\section*{The model and the claim}

I want to find how much of the staircase in the sum of states $N(E)$ of a transition state survives when tunnelling below each threshold and reflection above it are included. My system is a model of the dissociation $\mathrm{HO_2}\to\mathrm{H}+\mathrm{O_2}$ near threshold, for one radical of a hydrogen--oxygen process gas, taken free of collisions and at zero total angular momentum. The potential is assumed, so the numbers in these notes belong to the model.

I assume that near the dividing surface the Hamiltonian separates into a reaction coordinate $s$, a bend and an O--O stretch. Along $s$ the potential is the parabolic barrier $-\tfrac12\mu\omega^2s^2$, where $\mu$ is the reduced mass and $\omega>0$ is the magnitude of the imaginary barrier frequency. The bend is harmonic, with quantum $\Delta$. I hold the stretch in its ground state and count one exit channel, with each level counted once. The thresholds are then
\begin{equation}
E_n=E_0+n\Delta,\qquad n=0,1,2,\dots,
\end{equation}
where $E_0$ is the energy of the barrier top plus the zero-point energies of the two transverse modes. I write $b=\hbar\omega$ for the barrier quantum, $x=E-E_0$ for the energy above the first threshold, and $\varepsilon=E-E_n$ for the energy above any one threshold. Kemble's transmission probability for a parabolic barrier is
\begin{equation}\label{eq:P}
P(\varepsilon)=\frac{1}{1+e^{-2\pi\varepsilon/b}} .
\end{equation}
The sum of states counts each level with this weight. With $p=dP/d\varepsilon$, the sum and its slope $g=dN/dE$ are
\begin{equation}\label{eq:N}
N(x)=\sum_{n=0}^{\infty}P(x-n\Delta),\qquad
g(x)=\sum_{n=0}^{\infty}p(x-n\Delta).
\end{equation}

The claim has two parts. First, the peak that each threshold contributes to $g$ has the full width at half maximum
\begin{equation}\label{eq:W}
W=\frac{2\ln(1+\sqrt2)}{\pi}\,\hbar\omega=0.561\,\hbar\omega .
\end{equation}
Second, the $m$th harmonic of the step modulation, compared with that of a sharp staircase, is multiplied by
\begin{equation}\label{eq:D}
D_m=\frac{my}{\sinh my},\qquad y=\frac{\pi\hbar\omega}{\Delta},
\end{equation}
so that the fundamental is damped by $y/\sinh y$.

\section*{Separating off the end of the ladder}

To speak of harmonics I need a periodic function, whereas the ladder in \eqref{eq:N} begins at $n=0$. I deal with this once, ahead of both derivations. From \eqref{eq:P}, $P(\varepsilon)+P(-\varepsilon)=1$, so $p$ is even. For real $\varepsilon$ the same formula gives the bounds
\begin{equation}\label{eq:tails}
0<P(-\varepsilon)<e^{-2\pi\varepsilon/b},\qquad
0<p(\varepsilon)<\frac{2\pi}{b}\,e^{-2\pi|\varepsilon|/b}.
\end{equation}
I split the sum of states as
\begin{equation}\label{eq:split}
N(x)=N_\infty(x)+R(x),\qquad R(x)=\sum_{j=1}^{\infty}P(-x-j\Delta).
\end{equation}
Differentiating $N_\infty=N-R$ and using the evenness of $p$, I find that $-dR/dx$ supplies the missing peaks with negative $n$:
\begin{equation}\label{eq:ginf}
g_\infty(x)\equiv\frac{dN_\infty}{dx}=\sum_{n=-\infty}^{\infty}p(x-n\Delta).
\end{equation}
This function is even and has period $\Delta$. At $x=0$ the terms of $R$ cancel the terms of $N$ with $n\ge1$, which leaves
\begin{equation}\label{eq:start}
N_\infty(0)=P(0)=\tfrac12 .
\end{equation}
Summing the bounds \eqref{eq:tails} as geometric series gives, for $x\ge0$,
\begin{equation}\label{eq:bound}
0<R(x)<R_{\max}(x)=\frac{e^{-2\pi x/b}}{e^{2\pi\Delta/b}-1},\qquad
0<g_\infty(x)-g(x)<\frac{2\pi}{b}R_{\max}(x).
\end{equation}
The end of the ladder thus contributes a term that decays exponentially with energy, and the periodic modulation is contained in $N_\infty$.

I also need the undamped reference. As $b\to0$, $P$ becomes a unit step, and between thresholds $N_\infty$ becomes $\lfloor x/\Delta\rfloor+1$. On $0<x<\Delta$ this differs from the straight line $x/\Delta+\tfrac12$ by the sawtooth $\tfrac12-x/\Delta$, whose sine coefficients are $2\int_0^1(\tfrac12-u)\sin(2\pi mu)\,du=1/(\pi m)$. With the phase $\theta=2\pi x/\Delta$, the sharp staircase is therefore
\begin{equation}\label{eq:sharp}
N_{\mathrm{sharp}}(x)=\frac{x}{\Delta}+\frac12+\sum_{m=1}^{\infty}\frac{\sin m\theta}{\pi m}.
\end{equation}

\section*{First derivation: Fourier analysis on the real axis}

\subsection*{The width}

I rewrite \eqref{eq:P} as $P=\tfrac12[1+\tanh(\pi\varepsilon/b)]$ and differentiate:
\begin{equation}\label{eq:sech}
p(\varepsilon)=\frac{\pi}{2b}\,\frac{1}{\cosh^2(\pi\varepsilon/b)} .
\end{equation}
The peak is centred on the threshold, has height $\pi/(2b)$, and falls monotonically on either side. It reaches half its height where $\cosh(\pi\varepsilon/b)=\sqrt2$. At the upper of these two points $\sinh(\pi\varepsilon/b)=1$, and adding the hyperbolic sine to the hyperbolic cosine gives $e^{\pi\varepsilon/b}=1+\sqrt2$. The half-height points are
\begin{equation}
\varepsilon_\pm=\pm\frac{b}{\pi}\ln(1+\sqrt2),
\end{equation}
and their separation is \eqref{eq:W}.

\subsection*{The damping}

By \eqref{eq:tails} the series \eqref{eq:ginf} converges uniformly on one period. Hence $g_\infty$ is continuous, and I may calculate its Fourier coefficients term by term:
\begin{equation}
c_m=\frac1\Delta\int_0^\Delta g_\infty(x)\,e^{-2\pi imx/\Delta}\,dx
=\frac1\Delta\sum_{n=-\infty}^{\infty}\int_0^\Delta p(x-n\Delta)\,e^{-2\pi imx/\Delta}\,dx .
\end{equation}
In the $n$th integral I put $\varepsilon=x-n\Delta$. The exponential keeps its form because $mn$ is an integer, and the shifted intervals join to cover the real axis once. Thus
\begin{equation}\label{eq:cm}
c_m=\frac1\Delta\,\hat p\!\left(\frac{2\pi m}{\Delta}\right),\qquad
\hat p(\kappa)=\int_{-\infty}^{\infty}p(\varepsilon)\,e^{-i\kappa\varepsilon}\,d\varepsilon .
\end{equation}
The ladder problem has become the Fourier transform of a single peak, sampled at multiples of $2\pi/\Delta$.

To evaluate the transform I take $t=P(\varepsilon)$ as the integration variable. It runs from 0 to 1, with $dt=p\,d\varepsilon$ and $e^{2\pi\varepsilon/b}=t/(1-t)$. Setting $a=\kappa b/(2\pi)$, I obtain Euler's beta integral,
\begin{equation}
\hat p(\kappa)=\int_0^1t^{-ia}(1-t)^{ia}\,dt
=\frac{\Gamma(1-ia)\,\Gamma(1+ia)}{\Gamma(2)} ,
\end{equation}
which converges because both arguments in the numerator have real part 1. I now use $\Gamma(2)=1$, the recurrence $\Gamma(1+ia)=ia\,\Gamma(ia)$, and the reflection formula $\Gamma(ia)\Gamma(1-ia)=\pi/\sin(i\pi a)$. Since $\sin(i\pi a)=i\sinh\pi a$, the result is
\begin{equation}\label{eq:phat}
\hat p(\kappa)=\frac{\pi a}{\sinh\pi a}=\frac{\kappa b/2}{\sinh(\kappa b/2)},\qquad \hat p(0)=1 .
\end{equation}
At $\kappa=2\pi m/\Delta$ the argument $\kappa b/2$ equals $my$. So $c_0=1/\Delta$ and $c_{\pm m}=D_m/\Delta$. These coefficients are absolutely summable and $g_\infty$ is continuous, so the Fourier series converges uniformly to $g_\infty$. Combining the terms $m$ and $-m$ gives
\begin{equation}\label{eq:gseries}
g_\infty(x)=\frac1\Delta\left[1+2\sum_{m=1}^{\infty}\frac{my}{\sinh my}\cos m\theta\right].
\end{equation}
I integrate term by term from $x=0$, take the starting value from \eqref{eq:start}, and restore $R$ from \eqref{eq:split}:
\begin{equation}\label{eq:Nseries}
N(x)=\frac{x}{\Delta}+\frac12+\sum_{m=1}^{\infty}\frac{my}{\sinh my}\,\frac{\sin m\theta}{\pi m}+R(x).
\end{equation}
Comparison with \eqref{eq:sharp} shows that the straight line and the phases of the harmonics are unchanged, while the $m$th amplitude is multiplied by $D_m$. This proves \eqref{eq:D}.

\section*{Second derivation: the differential equation and the poles of $P$}

\subsection*{The width}

Here I start again from \eqref{eq:P} and use no result of the first derivation. Differentiation shows that $P$ obeys the logistic equation
\begin{equation}\label{eq:logistic}
\frac{dP}{d\varepsilon}=\frac{2\pi}{b}\,P(1-P).
\end{equation}
Because $P$ increases monotonically, I can label the points of the peak by $P$ in place of the energy. In this coordinate the peak is a parabola, with its maximum at $P=\tfrac12$, where $P(1-P)=\tfrac14$. Half height means $P(1-P)=\tfrac18$, a quadratic equation with the roots
\begin{equation}
P_\pm=\frac12\left(1\pm\frac{1}{\sqrt2}\right),\qquad P_++P_-=1 .
\end{equation}
The width is the energy needed to pass from one root to the other. Separating variables in \eqref{eq:logistic},
\begin{equation}
W=\frac{b}{2\pi}\int_{P_-}^{P_+}\frac{dP}{P(1-P)}
=\frac{b}{\pi}\ln\frac{P_+}{P_-}=\frac{b}{\pi}\ln(3+2\sqrt2).
\end{equation}
Since $3+2\sqrt2=(1+\sqrt2)^2$, this is \eqref{eq:W}. It also shows that the fraction $P_+-P_-=1/\sqrt2$ of each step is climbed within the width $W$.

\subsection*{The damping}

I continue \eqref{eq:P} to complex energy $z$. The function $P(z)$ is meromorphic and has the imaginary period $ib$. Its poles lie where the exponential equals $-1$, at
\begin{equation}
z=i\gamma_\ell,\qquad \gamma_\ell=\left(\ell+\tfrac12\right)b,\qquad \ell=0,\pm1,\pm2,\dots
\end{equation}
At each of them the derivative of the denominator is $2\pi/b$, so the pole is simple and has residue $b/(2\pi)$. The derivative $p(z)$ therefore has double poles without a simple-pole part:
\begin{equation}\label{eq:principal}
p(z)=-\frac{b}{2\pi}\,\frac{1}{(z-i\gamma_\ell)^2}+\text{terms regular at }i\gamma_\ell .
\end{equation}
For $z$ in a bounded region, the terms $p(z-n\Delta)$ decrease as $e^{-2\pi|n|\Delta/b}$ at large $|n|$. The sum \eqref{eq:ginf} consequently defines a meromorphic function with the two periods $\Delta$ and $ib$, that is, an elliptic function. It has one double pole in each period cell, at the points $n\Delta+i\gamma_\ell$, with the coefficient shown in \eqref{eq:principal}.

My plan is to build a second function with the same poles, arranged in rows parallel to the real axis. The function $1/\sin^2(\pi\zeta/\Delta)$ has period $\Delta$ and, at each $\zeta=n\Delta$, the principal part $(\Delta/\pi)^2/(\zeta-n\Delta)^2$. One such function for each row, multiplied by $-(b/2\pi)(\pi/\Delta)^2=-y/(2\Delta)$, reproduces the required poles:
\begin{equation}\label{eq:G}
G(z)=-\frac{y}{2\Delta}\sum_{\ell=-\infty}^{\infty}\frac{1}{\sin^2[\pi(z-i\gamma_\ell)/\Delta]} .
\end{equation}
The terms decrease as $e^{-2\pi|\gamma_\ell|/\Delta}$, so this series also converges uniformly on bounded regions away from the poles. Each term has period $\Delta$, and the shift $z\to z+ib$ relabels $\ell$, so $G$ has both periods. The difference $g_\infty-G$ has no poles and is doubly periodic, hence bounded in the whole plane. By Liouville's theorem it is a constant:
\begin{equation}\label{eq:liouville}
g_\infty(z)=C+G(z).
\end{equation}

I now return to real $x$. Since $\gamma_{-\ell-1}=-\gamma_\ell$, the terms $\ell$ and $-\ell-1$ of \eqref{eq:G} are complex conjugates, and I can take twice the real part of one member of each pair. For $\ell\ge0$ I define
\begin{equation}
u_\ell=\frac{\pi(x+i\gamma_\ell)}{\Delta},\qquad
q_\ell=e^{2iu_\ell}=e^{i\theta}\,e^{-(2\ell+1)y}.
\end{equation}
Because $|q_\ell|<1$, the inverse squared sine has the convergent expansion
\begin{equation}
\frac{1}{\sin^2u_\ell}=-\frac{4q_\ell}{(1-q_\ell)^2}=-4\sum_{m=1}^{\infty}m\,q_\ell^{\,m}.
\end{equation}
The double series over $\ell$ and $m$ converges absolutely, so I may sum over $\ell$ first:
\begin{equation}\label{eq:rows}
G(x)=\frac{4y}{\Delta}\sum_{m=1}^{\infty}m\cos m\theta\sum_{\ell=0}^{\infty}e^{-(2\ell+1)my}.
\end{equation}
The inner sum is geometric and equals $e^{-my}/(1-e^{-2my})=1/(2\sinh my)$. Therefore
\begin{equation}\label{eq:Gseries}
G(x)=\frac2\Delta\sum_{m=1}^{\infty}\frac{my}{\sinh my}\cos m\theta .
\end{equation}

It remains to fix $C$. The integral of \eqref{eq:Gseries} over one period vanishes, while that of $g_\infty$ telescopes:
\begin{equation}
C\Delta=\sum_{n=-\infty}^{\infty}\bigl[P(\Delta-n\Delta)-P(-n\Delta)\bigr]=P(+\infty)-P(-\infty)=1 .
\end{equation}
With $C=1/\Delta$, equations \eqref{eq:liouville} and \eqref{eq:Gseries} give the same slope as \eqref{eq:gseries}. Integration from the starting value \eqref{eq:start} turns each term $(2/\Delta)D_m\cos m\theta$ into $D_m\sin(m\theta)/(\pi m)$, which is $D_m$ times the corresponding term of \eqref{eq:sharp}. This proves \eqref{eq:D} a second time.

Equation \eqref{eq:rows} also tells me where the exponential damping comes from. The rows of poles nearest the real axis, at distance $\gamma_0=b/2$, contribute $2ye^{-y}$ to $D_1$, and their exponent is $y=2\pi\gamma_0/\Delta$. All the remaining rows together supply the fraction $e^{-2y}$ of $D_1$.

\section*{The visibility of the steps}

To define a contrast I first locate the extrema of $g_\infty$. Its derivative is an elliptic function with one triple pole per cell, and an elliptic function has as many zeros as poles, so there are three zeros per cell. The derivative is odd, so it vanishes at each regular point $z$ for which $2z$ is a period. The points $0$, $\Delta/2$ and $(\Delta+ib)/2$ are of this kind and account for all three zeros. On the real axis the extrema are therefore the thresholds and the midpoints between them. From \eqref{eq:gseries}, $g_\infty(0)-g_\infty(\Delta/2)$ is $4/\Delta$ times the sum of the $D_m$ with odd $m$, which is positive, so the maxima lie at the thresholds. I define the visibility as
\begin{equation}\label{eq:V}
V=\frac{g_\infty(0)-g_\infty(\Delta/2)}{g_\infty(0)+g_\infty(\Delta/2)}
=\frac{2(D_1+D_3+D_5+\cdots)}{1+2(D_2+D_4+\cdots)} .
\end{equation}
It depends on the two energies through their ratio $b/\Delta$. Since $\sinh my\ge e^{(m-1)y}\sinh y$, the higher harmonics obey $D_m/D_1\le m\,e^{-(m-1)y}$. As $y\to\infty$ the modulation thus becomes a pure cosine, with $V\sim2D_1\sim4ye^{-y}$.

Equations \eqref{eq:W}, \eqref{eq:D} and \eqref{eq:V} give the following values.
\begin{center}
\begin{tabular}{cccc}
\hline
$\hbar\omega/\Delta$ & $W/\Delta$ & $D_1$ & $V$ \\
\hline
0.25 & 0.140 & 0.9041 & 0.9999 \\
0.50 & 0.281 & 0.6826 & 0.9707 \\
1.00 & 0.561 & 0.2720 & 0.5225 \\
1.50 & 0.842 & 0.0847 & 0.1689 \\
2.00 & 1.122 & 0.0235 & 0.0469 \\
\hline
\end{tabular}
\end{center}
The power series of $(\sinh y)/y$ has positive coefficients, so $D_1$ decreases monotonically with $y$. It passes through $\tfrac12$ at $y=2.18$, that is, at $\hbar\omega/\Delta=0.693$.

The width $W$ belongs to one term of the sum, and I have to distinguish it from the width of a peak of the sum itself. Measured from zero, a peak of $g_\infty$ falls to half its height if and only if $g_\infty(\Delta/2)\le\tfrac12g_\infty(0)$, which is the condition $V\ge\tfrac13$. Solving \eqref{eq:V} for $V=\tfrac13$ gives $\hbar\omega/\Delta=1.21$. In the last two rows of the table $V<\tfrac13$, so the summed peaks have no half-height points, although each term still has the width $W$.

The ratio $\hbar\omega/\Delta$ alone fixes the damping factors $D_1$, $D_2$, $D_3$ and the visibility $V$, which I plot against it. The higher harmonics die out first, and $V$ stays close to 1 after the damping has set in: at $\hbar\omega/\Delta=0.5$ it is still 0.97, while $D_1$ has fallen to 0.68. To the right of the vertical line at $\hbar\omega/\Delta=1.21$, where $V$ drops below $\tfrac13$, little but the fundamental remains and $V\approx2D_1$.

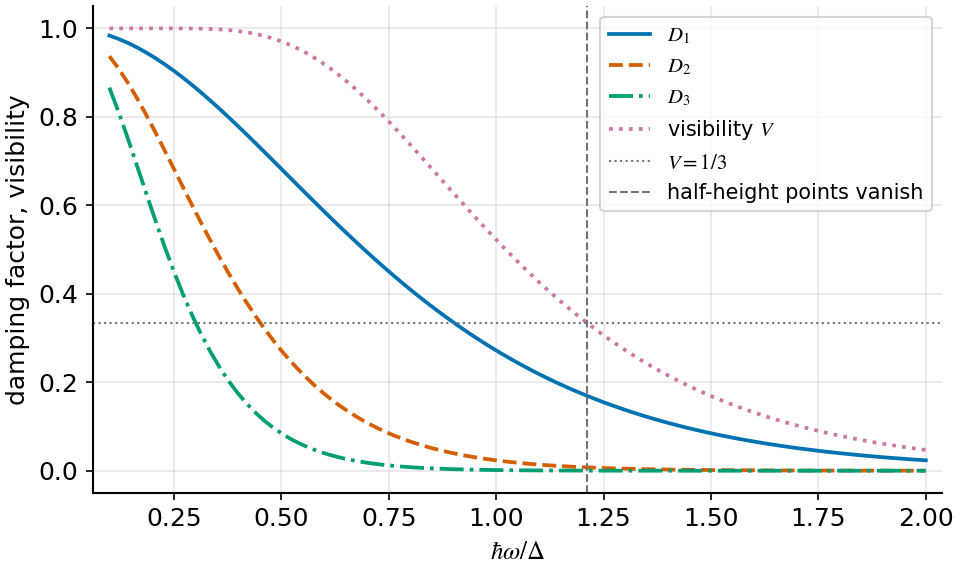

\section*{Numbers for the model radical}

I assume a bend quantum $\Delta=30$~meV and a barrier quantum $\hbar\omega=20$~meV. Then $y=2.09$, and the first three damping factors are $D_1=0.524$, $D_2=0.127$ and $D_3=0.0235$. The visibility is $V=0.868$. A single threshold contributes a peak of width $W=11.22$~meV. Solving $g_\infty(x)=\tfrac12g_\infty(0)$ gives the larger width $11.25$~meV for a peak of the sum, which includes the tails of its neighbours.

In the sum of states itself, the fundamental has the amplitude $D_1/\pi=0.167$, against $1/\pi=0.318$ for the sharp staircase. By \eqref{eq:bound}, the end of the ladder contributes at most $0.0081$ per cent of one step for $x\ge0$. At $x=\Delta/4$ the direct sum \eqref{eq:N} gives $N=0.914276$. The series \eqref{eq:Nseries} without $R$ gives $0.914268$, and $R$ accounts for the difference.

To turn this into a rate I assume that the energy is distributed statistically in the well and that flux which has crossed the barrier region does not return. The RRKM expression then applies:
\begin{equation}
k(E)=\frac{N(E)}{h\,\rho(E)},
\end{equation}
where $\rho$ is the mean density of states of the reactant. I take an assumed value $\rho=4$~meV$^{-1}$, constant over the energies considered. Each threshold then adds $1/(h\rho)=60.4$~ns$^{-1}$ to the rate constant, and the fundamental modulates $k$ about its straight line with the amplitude $D_1/(\pi h\rho)=10.1$~ns$^{-1}$. With constant $\rho$ the slope $dk/dE$ is proportional to $g$, so its periodic part has the visibility \eqref{eq:V}.

\section*{What each route assumes}

\paragraph{Premises common to both.}
Both routes start from the sum \eqref{eq:N}, in which the transverse levels are independent channels of unit weight, and from the probability \eqref{eq:P} for a separable parabolic barrier. The two calculations of the width concern one term, so they make no use of the spacing of the thresholds: a level with its own barrier frequency $\omega_n$ contributes a peak of width $0.561\,\hbar\omega_n$. The two calculations of the damping need the further premises that the thresholds are evenly spaced and that $\omega$ is the same for all of them, since these make $g_\infty$ periodic. They share the split \eqref{eq:split} and the starting value \eqref{eq:start}. Neither expands in $y$, so \eqref{eq:Nseries} holds for every positive $b$ and $\Delta$. The statistical premise and the constant density $\rho$ enter in the passage from $N$ to $k$, after both derivations are complete.

\paragraph{The first route.}
This route works with real energies. Up to \eqref{eq:cm} it assumes that the peaks are translated copies of one continuous function, with tails that decay fast enough for the sum to converge uniformly and be integrated term by term. The parabolic barrier enters afterwards, through the beta integral. Equation \eqref{eq:cm} therefore gives the damping for other peak shapes that meet these conditions, and I can use it to show that the width does not by itself determine the damping. A Gaussian peak of unit area and full width $W$ at half maximum has the transform $\exp[-\kappa^2W^2/(16\ln2)]$, so its fundamental is damped by
\begin{equation}
D_1^{\mathrm{Gauss}}=\exp\!\left(-\frac{\pi^2W^2}{4\ln2\;\Delta^2}\right).
\end{equation}
At $W=\Delta$ this is $0.0284$, smaller than the value $0.0415$ that \eqref{eq:D} gives for a parabolic barrier with the same peak width. The factor $y/\sinh y$ thus rests on the whole shape \eqref{eq:sech}.

\paragraph{The second route.}
This route uses the form of $P$ from its first step. For the width it needs the logistic equation \eqref{eq:logistic}. For the damping it needs $P$ to be meromorphic in the whole energy plane, to have the period $ib$ with one simple pole in each period strip, and to approach 0 and 1 exponentially along the strip. The imaginary period, together with the real period of the ladder, supplies the boundedness required by Liouville's theorem. No Fourier integral is evaluated. The equal spacing of the poles produces the geometric series $1/(2\sinh my)$, their common residue $b/(2\pi)$ sets the prefactor proportional to $y$, and the unit rise of $P$ fixes the mean slope $1/\Delta$.